Dear colleague,

Your circular Rydberg state of Rb, with $l=m=50$, corresponds to a classical vector of length $\hbar(l+\frac12)$ on a narrow cone about the quantization axis. I derive this twice, first from the commutation relations and a count of states, then from the wave equation for the direction of the electron. My assumed model of the atom is one spinless electron in a central potential. The radial function then factors out, and no property of the Rb core enters.

Hats mark operators, repeated indices are summed, and $\epsilon_{xyz}=1$. In a multiplet $j$ the operator $\hat J_z$ has the eigenvalues $\hbar m$ with $m=-j,\dots,j$, and $\hat{\mathbf J}^2=\hbar^2s^2$ with $s=\sqrt{j(j+1)}$. For orbital motion $j=l$. The classical vector $\mathbf J$ has length $L$ and azimuth $\phi$, and it makes the angle $\beta$ with the $z$ axis. The classical limit means $j\to\infty$ at fixed $\hbar s$. For polynomials $A$ and $B$ in the components of the angular momentum, the claims are
\begin{equation}
\frac{[\hat A,\hat B]}{i\hbar}\to\{A,B\},\qquad
\{J_a,J_b\}=\epsilon_{abc}J_c,\qquad
\{\phi,J_z\}=1,
\label{eq:claim1}
\end{equation}
and
\begin{equation}
L=\hbar\left(j+\tfrac12\right),\qquad \beta_{\min}\simeq j^{-1/2}.
\label{eq:claim2}
\end{equation}

\section*{First route: the algebra and a count of states}

Start from $[\hat J_a,\hat J_b]=i\hbar\epsilon_{abc}\hat J_c$ and define $\hat{\mathbf n}=\hat{\mathbf J}/(\hbar s)$. Then
\begin{equation}
\hat{\mathbf n}^2=1,\qquad
[\hat n_a,\hat n_b]=\frac{i}{s}\,\epsilon_{abc}\hat n_c .
\label{eq:n}
\end{equation}
The norm of each component, its largest eigenvalue in modulus, is $j/s<1$. Hence
\begin{equation}
\bigl\|[\hat n_x,\hat n_y]\bigr\|=\frac{j}{s^2}=\frac{1}{j+1},
\label{eq:norm}
\end{equation}
and as $j$ grows the components become commuting coordinates on a unit sphere.

Let $\hat A$ and $\hat B$ be polynomials in the $\hat n_a$ whose degrees and coefficients do not depend on $j$. By the product rule, the commutator of two monomials is a sum over all ways of picking one factor from each and replacing that pair by its commutator. Every term thus carries the factor $i/s$ of \eqref{eq:n}. Bringing the factors of a term into a chosen order takes a number of exchanges independent of $j$, and each exchange changes the product by less than $1/s$ in norm. Apart from order, picking out a factor $\hat n_a$ in all possible ways is differentiation with respect to $n_a$. Therefore
\begin{equation}
[\hat A,\hat B]=\frac{i}{s}\left(\epsilon_{abc}\,n_c\,
\frac{\partial A}{\partial n_a}\frac{\partial B}{\partial n_b}+O(1/s)\right),
\label{eq:poly}
\end{equation}
where the polynomial on the right is read as an operator in any order. Put $\mathbf J=\hbar s\,\mathbf n$ and divide by $i\hbar$. The remainder is of order $1/(\hbar s^2)$ and vanishes in the classical limit, which leaves
\begin{equation}
\frac{[\hat A,\hat B]}{i\hbar}\to\{A,B\}
=\mathbf J\cdot(\nabla A\times\nabla B),
\label{eq:bracket}
\end{equation}
with gradients taken with respect to $\mathbf J$. The choice $A=J_a$, $B=J_b$ gives $\{J_a,J_b\}=\epsilon_{abc}J_c$. You can see the remainder in the example
\begin{equation}
\frac{[\hat J_x^2,\hat J_y]}{i\hbar}
=\hat J_x\hat J_z+\hat J_z\hat J_x
=2\hat J_x\hat J_z+i\hbar\hat J_y .
\end{equation}
The first term on the right is the bracket $2J_xJ_z$, and in the second a factor $\hbar$ takes the place of a factor of order $\hbar j$.

Since $\nabla\mathbf J^2=2\mathbf J$, the bracket of $\mathbf J^2$ with any function vanishes. The phase space is therefore a sphere of fixed radius $L$. Away from its poles $\nabla\phi=(-J_y,J_x,0)/(J_x^2+J_y^2)$, and \eqref{eq:bracket} gives
\begin{equation}
\{\phi,J_z\}
=J_x\frac{\partial\phi}{\partial J_y}-J_y\frac{\partial\phi}{\partial J_x}=1 .
\end{equation}
So $\phi$ is a coordinate and $J_z$ is its conjugate momentum. The phase-space area of the sphere, which has the dimension of an action, is
\begin{equation}
\int_0^{2\pi}d\phi\int_{-L}^{L}dJ_z=4\pi L .
\label{eq:area}
\end{equation}

The limit \eqref{eq:bracket} leaves open the offset $\delta$ in $L=\hbar(j+\delta)$, because replacing $s$ by $j+\delta$ in \eqref{eq:poly} makes a change as small as the remainder. To fix it I add the cell rule as a premise: each state occupies the area $2\pi\hbar$. The multiplet has $2j+1$ states, so
\begin{equation}
4\pi L=2\pi\hbar\,(2j+1),\qquad L=\hbar\left(j+\tfrac12\right).
\label{eq:count}
\end{equation}
The bands $\hbar(m-\frac12)<J_z<\hbar(m+\frac12)$ each have the area $2\pi\hbar$, and together they cover this sphere from pole to pole.

The state $m$ corresponds to the circle $J_z=\hbar m$ in the middle of its band, that is, to a cone with $\cos\beta=m/(j+\frac12)$. The narrowest cone about the positive $z$ axis has $m=j$. With $1-\cos\beta=2\sin^2(\beta/2)$, its angle is
\begin{equation}
\beta_{\rm c}=2\arcsin\frac{1}{\sqrt{4j+2}}
=j^{-1/2}\left(1-\frac{5}{24j}+O(j^{-2})\right).
\label{eq:betac}
\end{equation}
The polar cap inside this circle has the area $2\pi(L-\hbar j)=\pi\hbar$, half a cell.

The operators set a corresponding bound for every state of the multiplet, superpositions included. Since $\langle\hat J_z^2\rangle\le\hbar^2j^2$,
\begin{equation}
\langle\hat n_x^2+\hat n_y^2\rangle=1-\langle\hat n_z^2\rangle
\ge 1-\frac{j^2}{s^2}=\frac{1}{j+1},
\label{eq:bound}
\end{equation}
with equality for $m=j$. Calling this minimum $\sin^2\beta_{\rm op}$, I obtain
\begin{equation}
\beta_{\rm op}=\arcsin\frac{1}{\sqrt{j+1}}
=j^{-1/2}\left(1-\frac{1}{3j}+O(j^{-2})\right).
\label{eq:betaop}
\end{equation}
Both angles have the leading term $j^{-1/2}$, which completes \eqref{eq:claim1} and \eqref{eq:claim2}.

\section*{Second route: the wave equation}

Now let the state be a single-valued function $\psi(\theta,\chi)$ of the polar angle $\theta$ and azimuth $\chi$ of the electron. In these coordinates $\mathbf r\times\mathbf p$ has the components
\begin{equation}
\begin{aligned}
J_x&=-\sin\chi\;p_\theta-\cot\theta\cos\chi\;p_\chi,\\
J_y&=\cos\chi\;p_\theta-\cot\theta\sin\chi\;p_\chi,\\
J_z&=p_\chi .
\end{aligned}
\label{eq:comp}
\end{equation}
The operators follow from $p_k\to-i\hbar\,\partial/\partial q_k$, where $q=(\theta,\chi)$ and all derivatives stand on the right. With that ordering any differential operator $\hat A$ is fixed by a function $A(q,p)$, polynomial in the momenta, called its symbol.

In a product $\hat A\hat B$, each derivative in $\hat A$ acts either on the wave function or on the coefficients of $\hat B$. Sorting the terms by the number of derivatives that act on the coefficients gives the symbol of the product,
\begin{equation}
AB-i\hbar\,\frac{\partial A}{\partial p_k}\frac{\partial B}{\partial q_k}
-\frac{\hbar^2}{2}\,\frac{\partial^2A}{\partial p_k\partial p_r}
\frac{\partial^2B}{\partial q_k\partial q_r}+\cdots .
\label{eq:product}
\end{equation}
Each successive term has one more factor $\hbar$ and one power of momentum fewer. For momenta of order $\hbar l$, and away from the poles, this is an expansion in $1/l$. Subtracting the reversed product cancels $AB$, so
\begin{equation}
\frac{[\hat A,\hat B]}{i\hbar}\to\{A,B\}
=\frac{\partial A}{\partial q_k}\frac{\partial B}{\partial p_k}
-\frac{\partial A}{\partial p_k}\frac{\partial B}{\partial q_k}.
\end{equation}

For the components \eqref{eq:comp}, the pair $(\theta,p_\theta)$ contributes $p_\chi/\sin^2\theta$ to $\{J_x,J_y\}$, and the pair $(\chi,p_\chi)$ contributes $-p_\chi\cot^2\theta$. Their sum is $J_z$. The other two brackets are $\{J_y,J_z\}=\partial J_y/\partial\chi=J_x$ and $\{J_z,J_x\}=-\partial J_x/\partial\chi=J_y$. The components are linear in the momenta, so for them \eqref{eq:product} stops at its second term, and division of their commutators by $\hbar^2s^2$ gives \eqref{eq:n} as a result. Moreover,
\begin{equation}
J_x+iJ_y=e^{i\chi}\,(ip_\theta-p_\chi\cot\theta).
\end{equation}
Thus $\phi$ equals $\chi$ plus a function that does not contain $\chi$, and $\{\phi,J_z\}=\partial\phi/\partial\chi=1$. This establishes \eqref{eq:claim1}.

To find the length, I treat the eigenvalue $\hbar^2\lambda$ of $\hat{\mathbf J}^2$ as unknown:
\begin{equation}
\frac{1}{\sin\theta}\frac{\partial}{\partial\theta}
\left(\sin\theta\,\frac{\partial\psi}{\partial\theta}\right)
+\frac{1}{\sin^2\theta}\frac{\partial^2\psi}{\partial\chi^2}
+\lambda\psi=0 .
\label{eq:wave}
\end{equation}
Put $\psi=e^{im\chi}u(\theta)/\sqrt{\sin\theta}$, with $m$ an integer by single-valuedness. The first derivative drops out:
\begin{equation}
u''+\left[\lambda-\frac{m^2}{\sin^2\theta}
+\frac14\left(1+\frac{1}{\sin^2\theta}\right)\right]u=0 .
\label{eq:u}
\end{equation}
The solutions regular at the poles are the spherical harmonics, whose label is $l=N+|m|$, where $N$ counts the zeros of $u$ in $0<\theta<\pi$. Equation \eqref{eq:u} is even in $m$, so I take $m>0$.

Let $l$ be large and $m$ of the order of $l$. Where the wave oscillates, the first two terms in the square bracket are then of order $l^2$ and the last is of order one. A change of order one in $\lambda$ moves $\sqrt\lambda$ by an amount of order $1/l$, so dropping the last term leaves the offset $\delta$ unchanged. Writing $L^2$ for $\hbar^2\lambda$ in this approximation, I have
\begin{equation}
\hbar^2u''+p_\theta^2\,u=0,\qquad
p_\theta^2=L^2-\frac{\hbar^2m^2}{\sin^2\theta}.
\label{eq:short}
\end{equation}
The second relation is the classical $\mathbf J^2=L^2$ formed from \eqref{eq:comp} with $p_\chi=\hbar m$, so $L$ is the length of the classical vector.

There are two simple turning points $\theta_1$ and $\theta_2$, at $\sin\theta=\hbar m/L=\cos\beta$. The WKB connection formula assigns the phase $\pi/4$ to each, and the two matched waves agree when
\begin{equation}
W\equiv\int_{\theta_1}^{\theta_2}p_\theta\,d\theta
=\pi\hbar\left(N+\tfrac12\right).
\label{eq:wkb}
\end{equation}
To evaluate $W$, differentiate at fixed $m$. The moving limits contribute nothing, because $p_\theta$ vanishes there. With $x=\cos\theta$,
\begin{equation}
\frac{\partial W}{\partial L}
=\int_{\theta_1}^{\theta_2}\frac{L\,d\theta}{p_\theta}
=\int_{-\sin\beta}^{\sin\beta}\frac{dx}{\sqrt{\sin^2\beta-x^2}}=\pi .
\end{equation}
At $L=\hbar m$ the turning points merge and $W=0$. Hence $W=\pi(L-\hbar m)$, and \eqref{eq:wkb} becomes
\begin{equation}
L=\hbar\left(m+N+\tfrac12\right)=\hbar\left(l+\tfrac12\right).
\label{eq:length}
\end{equation}

Your state has $N=0$, so I also solve \eqref{eq:short} for fixed $N$ without the connection formula. With $y=\theta-\pi/2$ one has $1/\sin^2\theta=1+y^2+O(y^4)$, and
\begin{equation}
-u''+m^2y^2u=\left(\frac{L^2}{\hbar^2}-m^2\right)u .
\end{equation}
This is a harmonic oscillator with eigenvalues $m(2N+1)$ and ground state $e^{-my^2/2}$. Its states extend over $y^2$ of order $1/m$, so the omitted term $m^2y^4$ is of order one, like the term already dropped. It follows that
\begin{equation}
\frac{L}{\hbar}=\sqrt{m^2+m(2N+1)}=m+N+\tfrac12+O(1/m),
\end{equation}
in agreement with \eqref{eq:length}. In the circular state the excess $L-J_z=\hbar/2$ thus comes from the zero-point motion of the electron across the equatorial plane.

The relation $\cos\beta=\hbar m/L$ at $m=l$ now gives \eqref{eq:betac} again. The tilt can also be read from the electron density. The circular solution of \eqref{eq:wave} is $\psi\propto e^{il\chi}\sin^l\theta$, so $x=\cos\theta$ is distributed with the weight $(1-x^2)^l$. Integrating the identity
\begin{equation}
\frac{d}{dx}\left[x(1-x^2)^{l+1}\right]
=(1-x^2)^l\left[1-(2l+3)x^2\right]
\end{equation}
from $-1$ to $1$ gives $\langle\cos^2\theta\rangle=1/(2l+3)$. A classical circular orbit lies in the plane normal to $\mathbf J$. On it $\cos\theta=\sin\beta\sin\gamma$, where $\gamma$ is the angle along the orbit from its upward crossing of the equator. A uniform average over $\gamma$ gives $\frac12\sin^2\beta$, and equating the two averages defines
\begin{equation}
\beta_\psi=\arcsin\sqrt{\frac{2}{2l+3}}
=l^{-1/2}\left(1-\frac{7}{12\,l}+O(l^{-2})\right).
\label{eq:betapsi}
\end{equation}
Together with \eqref{eq:length}, this establishes \eqref{eq:claim2}.

\section*{What each route assumes}

The first route assumes the commutation relations and a single multiplet. It uses no coordinates of a particle, so it covers integer and half-integer $j$, spin included. Its limit \eqref{eq:bracket} is proved for polynomials whose degree and coefficients stay fixed as $j$ grows. Its half comes from the cell rule, applied to the whole sphere with no additive constant in the number of states.

The second route assumes a single-valued wave function, which restricts it to integer $l$, and operators of fixed order in the derivatives. It takes $l$ large and $|m|$ of the order of $l$, which keeps the motion away from the poles. Its half comes from the two turning-point phases or, at fixed $N$, from the zero-point term of the oscillator. It does not use the cell rule. Since $2l+1$ pairs $(N,m)$ satisfy $N+|m|=l$, equations \eqref{eq:area} and \eqref{eq:length} yield the area $2\pi\hbar$ per state as a consequence.

The widths test the half independently of both the cell rule and the turning-point phases. A vector of length $\hbar(j+\delta)$ with $J_z=\hbar j$ has
\begin{equation}
\sin^2\beta=1-\frac{j^2}{(j+\delta)^2}=\frac{2\delta}{j}+O(j^{-2}).
\end{equation}
The operator bound \eqref{eq:bound} and the density result \eqref{eq:betapsi} both have $\sin^2\beta=1/j+O(j^{-2})$, and matching either requires $\delta=\frac12$.

In both routes $L$ is the radius of the classical sphere. Its difference from the square root of the eigenvalue of $\hat{\mathbf J}^2$ follows from $(j+\frac12)^2-s^2=\frac14$:
\begin{equation}
0<L-\hbar s=\frac{\hbar}{4\left(j+\frac12+s\right)}<\frac{\hbar}{8j}.
\label{eq:gap}
\end{equation}

\section*{Your state}

For $l=50$ the model has 101 cells on a sphere of radius $L=50.5\,\hbar$. This exceeds $\hbar s=50.4975\,\hbar$ by $0.00248\,\hbar$, and the commutator norm \eqref{eq:norm} is 0.0196. The electron has a root-mean-square $\cos\theta$ of 0.0985.

The classical sphere gives the cone angle $\beta_{\rm c}=8.07^\circ$, the operator bound gives $\beta_{\rm op}=8.05^\circ$, and the electron density gives $\beta_\psi=8.01^\circ$. Their common leading term $l^{-1/2}$, converted from radians, is $8.10^\circ$. It lies above all three, and it exceeds the smallest, $\beta_\psi$, by 1.2 percent.

How quickly do the three angles approach their common leading term? The plot shows each angle, in radians, divided by $l^{-1/2}$, with $j=l$ treated as continuous and your state marked at $l=50$. The ratios differ clearly at small $l$, keep the order $\beta_{\rm c}>\beta_{\rm op}>\beta_\psi$, and rise toward one with deficits that fall as $1/l$ at large $l$.

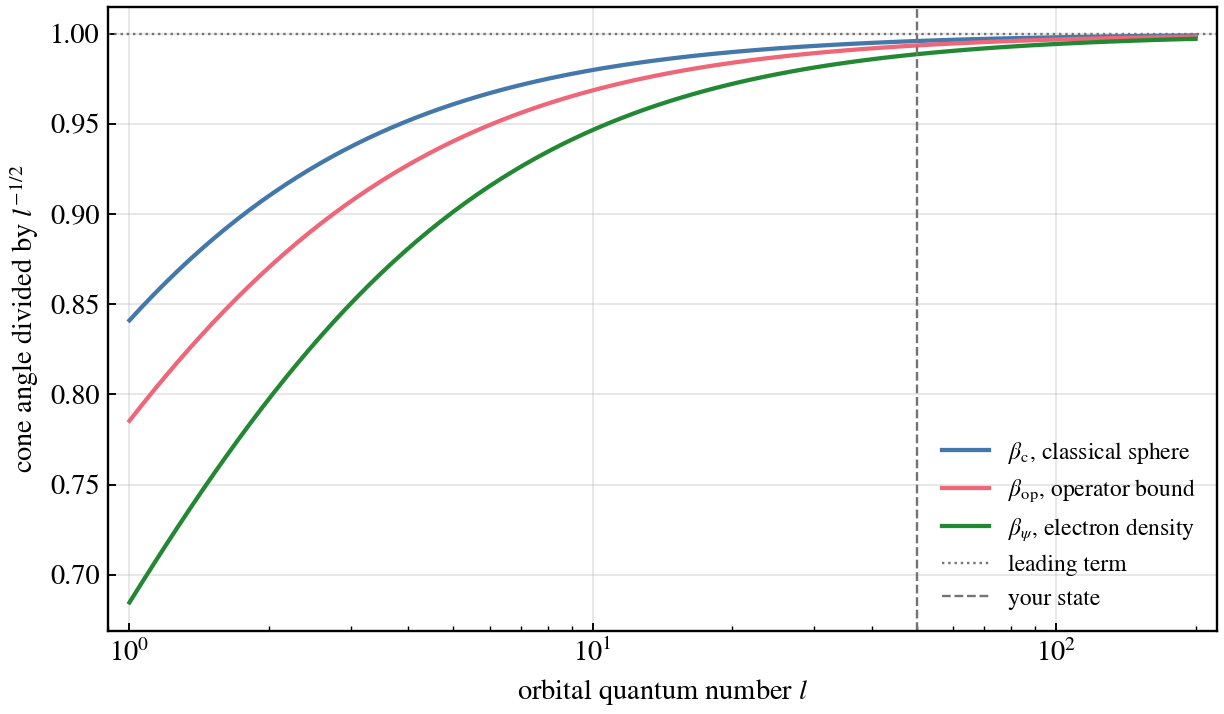

